STEP DECAY AND FILM THICKNESS OVER A PATTERN OF DENSITY ρ

Cover the text below each "Predict" line, write down your own answer, then read on.

1. THE SURFACE AND THE CLAIM

The model system is a polysilicon overfill above a replacement-gate pattern. The film surface has two flat levels joined by vertical walls: a raised level above the features and a lower level between them. The initial step between the levels is h₀ = 100 nm.

Measure height y upward from the top faces of the features, and use these symbols:

a(t) = height of the raised surface, which is also the film thickness over the features
b(t) = height of the lower surface
h(t) = a(t) − b(t), the step
ρ = fraction of the plan area taken up by the raised surface, with 0 < ρ < 1
K = removal rate, as thickness per time, of an unpatterned film of the same polysilicon

At t = 0 the heights are a = z₀ and b = z₀ − h₀. Take z₀ > h₀, so that the lower surface also starts above the feature tops. The film between the features continues below y = 0, so b is a height and not the film thickness there.

The pad is rigid: its face is flat and stays horizontal. The mean pressure P (load divided by plan area) and the sliding speed v are constant, and they are the same as in the blanket polish that defines K.

The claim has two stages, separated by the closing time t_c = ρh₀/K.

For 0 ≤ t ≤ t_c:
h = h₀ − Kt/ρ
a = z₀ − Kt/ρ

For t ≥ t_c, until the feature tops are reached:
h = 0
a = z₀ − (1 − ρ)h₀ − Kt

Two derivations follow. The first tracks pressure and integrates rates forward in time. The second tracks volume and finds the time that belongs to each height.

2. ROUTE ONE: PRESSURE AND RATES

Step 1. Pressure on the raised surface.

A flat pad face resting on the raised surface does not reach the lower one. Assume that the load is spread uniformly over the area that is touched.

Predict: the mean pressure is P, but a fraction ρ of the area carries the load. What is the pressure there?

Consider a plan area S. The total load is PS and the touched area is ρS. With p the pressure on the touched area, force balance reads

p · ρS = PS, so p = P/ρ.

Since ρ < 1, this pressure is larger than P.

Step 2. Removal rate of the raised surface.

Preston's law sets the local removal rate equal to k·p·v, with a constant coefficient k. On a blanket film p = P, hence K = kPv.

Predict: express the rate on the raised surface through K and ρ alone.

The rate is k(P/ρ)v = K/ρ. The lower surface carries no pressure, so its rate is zero. Therefore

da/dt = −K/ρ and db/dt = 0.

Step 3. The step during the first stage.

Predict: does the step decay exponentially or linearly?

Subtract the two rate equations:

dh/dt = da/dt − db/dt = −K/ρ.

The right-hand side does not contain h, so the decay is linear. Integration from h(0) = h₀ gives

h = h₀ − Kt/ρ.

Integration of da/dt from a(0) = z₀ gives

a = z₀ − Kt/ρ.

Setting h = 0 gives the closing time t_c = ρh₀/K. At that moment a = z₀ − h₀, which is the height that the lower surface has kept from the start.

Step 4. Can the step open again?

Predict: suppose that the formerly raised surface sank slightly below the other one. Which surface would then be polished?

Let s = a − b, with either sign allowed. There are two cases with s ≠ 0.

If s > 0, the pad touches the fraction ρ, and ds/dt = −K/ρ, which is negative.

If s < 0, the pad touches the other fraction, 1 − ρ. Force balance and Preston's law give that surface the rate K/(1 − ρ), while a stands still. Hence ds/dt = +K/(1 − ρ), which is positive.

In both cases the magnitude of s shrinks. To leave zero, it would have to grow through nonzero values, which contradicts this. So s stays at zero once it has reached zero.

Step 5. Thickness during the second stage.

Predict: what is the removal rate when the whole area is touched?

The touched fraction is now 1, the pressure is P, and the rate is K. Start from the height z₀ − h₀ at time t_c:

a = z₀ − h₀ − K(t − t_c).

Insert Kt_c = ρh₀:

a = z₀ − h₀ + ρh₀ − Kt = z₀ − (1 − ρ)h₀ − Kt.

This completes the first derivation.

Numbers for the model.

Take an assumed initial thickness z₀ = 250 nm, an assumed blanket rate K = 2 nm/s and an assumed density ρ = 0.4.

Predict: which stage applies at t = 10 s, and which at t = 60 s?

The closing time is t_c = 20 s, so the first moment lies before closing and the second after it.

At 10 s: step 50 nm, thickness over the features 200 nm.
At closing: step 0, thickness 150 nm.
At 60 s: step 0, thickness 70 nm.

The second-stage formula reaches a = 0 at t = [z₀ − (1 − ρ)h₀]/K = 95 s. The calculation for this film ends there, because the feature tops are then exposed.

3. ROUTE TWO: VOLUME AND SLICES

This route starts afresh. It uses neither a local pressure nor a local removal rate.

Step 1. The volume law.

Assume a wear law of Archard's form: the volume removed is proportional to the total load times the sliding distance, whatever the size of the touched area. A patterned plan area S and a blanket area S under the same load and speed then lose the same volume in the same time.

Predict: how much volume has the patterned area lost after time t?

The blanket area loses a layer of thickness Kt, which is the volume KtS. The patterned area loses the same volume. Per unit plan area, the removed volume is

W = Kt.

Step 2. What the pad removes.

Let the pad face be at height u. Assume that the film above this height has been removed and that the film below it is untouched. The remaining surface is the initial surface cut off at u.

Now divide the initial film into thin horizontal slices. Let A(y) be the fraction of the plan area that is solid at height y.

Predict: what are the values of A above and below the level z₀ − h₀?

For z₀ − h₀ < y < z₀, only the raised parts are present, so A = ρ.
For 0 < y < z₀ − h₀, the film covers the whole plan area, so A = 1.

A slice of thickness dy contains the volume A(y)dy per unit plan area. When the face has come down from z₀ to u, the removed volume is

W(u) = ∫ A(y) dy, taken from y = u to y = z₀.

Step 3. Time as a function of height.

Combine the two expressions for W:

Kt = ∫ A(y) dy, from u to z₀.

Predict: evaluate the integral for a face that is still above the lower surface.

For u ≥ z₀ − h₀, every slice passed has A = ρ:

Kt = ρ(z₀ − u).

The face arrives at the lower surface when u = z₀ − h₀, which gives t = ρh₀/K. This is the closing time.

For u ≤ z₀ − h₀, the integral has two parts:

Kt = ρh₀ + (z₀ − h₀ − u) = z₀ − (1 − ρ)h₀ − u.

Step 4. Inversion.

Since A is positive, W grows steadily as u falls, and each time belongs to one height.

Predict: solve both lines for u before reading on.

Up to closing: u = z₀ − Kt/ρ.
After closing: u = z₀ − (1 − ρ)h₀ − Kt.

The surface over the features lies at the pad face, so a = u. This is the claimed thickness in both stages.

For the step, note that the lower surface remains at z₀ − h₀ until the face arrives. Up to closing,

h = u − (z₀ − h₀) = h₀ − Kt/ρ.

After closing, both parts of the surface have been cut at the same height u, so h = 0. This completes the second derivation.

Step 5. The meaning of the offset (1 − ρ)h₀.

Predict: what is the mean height of the initial surface?

Weight the two levels by their areas:

ρz₀ + (1 − ρ)(z₀ − h₀) = z₀ − (1 − ρ)h₀.

Removing the volume Kt per unit plan area lowers the mean height by Kt. The mean height is therefore

m(t) = z₀ − (1 − ρ)h₀ − Kt

in both stages. After closing the surface is flat, so its height equals its mean height. The second-stage thickness is thus the mean-height line, and the offset is the distance from the initial raised surface down to the initial mean level.

The first stage obeys the same balance. With a = z₀ − Kt/ρ and b = z₀ − h₀, the weighted mean is

ρ(z₀ − Kt/ρ) + (1 − ρ)(z₀ − h₀) = z₀ − (1 − ρ)h₀ − Kt.

Step 5 of route two is illustrated by the heights a, b and m plotted against time for z₀ = 250 nm, h₀ = 100 nm, K = 2 nm/s and ρ = 0.4. The mean height falls along one straight line throughout, while the raised surface descends more steeply towards the stationary lower one. At t_c = 20 s both surfaces meet the mean-height line, and they follow it from then on.

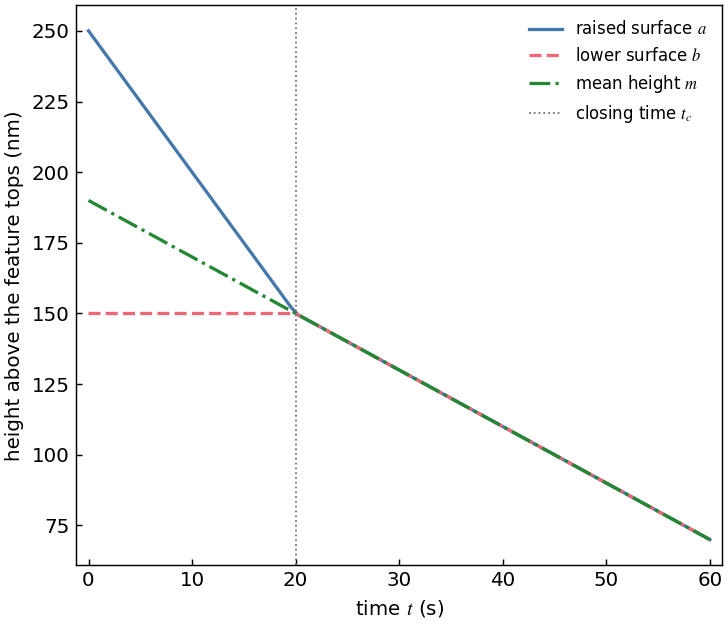

4. THREE USES OF THE RESULT

Use A. Two densities.

Let two separate regions have densities ρ₁ and ρ₂, with equal z₀, h₀ and K. Let each region carry the same mean pressure P, and let the pad be flat within each region.

Predict: after both steps have closed, does the thickness difference between the regions shrink with further polishing?

Subtract the second-stage formulas:

a₂ − a₁ = (ρ₂ − ρ₁)h₀.

The time and the rate cancel, so the difference remains constant while film covers the features in both regions. The denser region keeps the thicker film. For the densities 0.4 and 0.8, the second also assumed, the steps close at 20 s and 40 s. At 60 s the thicknesses are 70 nm and 110 nm, a difference of 40 nm.

Use B. Time to a target.

Predict: which formula gives the time at which 100 nm remain over the features of density 0.4?

The thickness at closing is z₀ − h₀ = 150 nm. The target is thinner, so the second stage applies. Solve it for t:

t = [z₀ − (1 − ρ)h₀ − a]/K = 45 s.

Use C. Density from a thickness.

A region of unknown density has the same z₀, h₀ and K. A made-up reading at 60 s gives a = 90 nm over its features.

Predict: isolate ρ in the second-stage formula.

ρ = 1 − (z₀ − Kt − a)/h₀ = 0.600.

Now check the stage. This density gives the closing time 30 s, which is earlier than the reading, so the use of the second-stage formula is consistent.

5. WHAT EACH ROUTE ASSUMES

Both routes assume two initial levels with vertical walls, a flat and horizontal pad face, constant load and speed, one film material, and z₀ > h₀. Both stop when the feature tops are exposed.

Route one further assumes:
• a load spread uniformly over the touched area;
• Preston's law at each point, with a rate proportional to the local pressure and a constant coefficient.

Route two further assumes:
• a removed volume proportional to total load times sliding distance, independent of the touched area;
• removal that leaves the initial surface cut off at the pad face.

Route two does not specify how the load is distributed over the touched area. Route one does, and obtains the flatness of each level from it.

Predict: does either removal law imply the other?

Integrate Preston's law over a plan area S. The volume removed per time is kv times the integral of the pressure, which is kvPS = KS. So the local law implies the volume law, for any distribution of the pressure. The converse does not follow, because a total volume does not determine how removal is distributed from point to point.

A last test shows what the proportionality to pressure contributes. Replace Preston's law by a rate proportional to pⁿv, with n > 0, and let K again be the blanket rate at pressure P.

Predict: what happens to the closing time and to the volume law?

The raised surface now falls at K/ρⁿ. The step closes at t = ρⁿh₀/K, and the thickness afterwards is

a = z₀ − (1 − ρⁿ)h₀ − Kt.

During the first stage, the volume removed per unit plan area and time is

ρ · K/ρⁿ = Kρ¹⁻ⁿ.

For 0 < ρ < 1 this equals K if and only if n = 1. With another exponent, route one still works with its modified rate, whereas the volume law that opens route two no longer holds. At n = 1 the two routes meet in the stated result.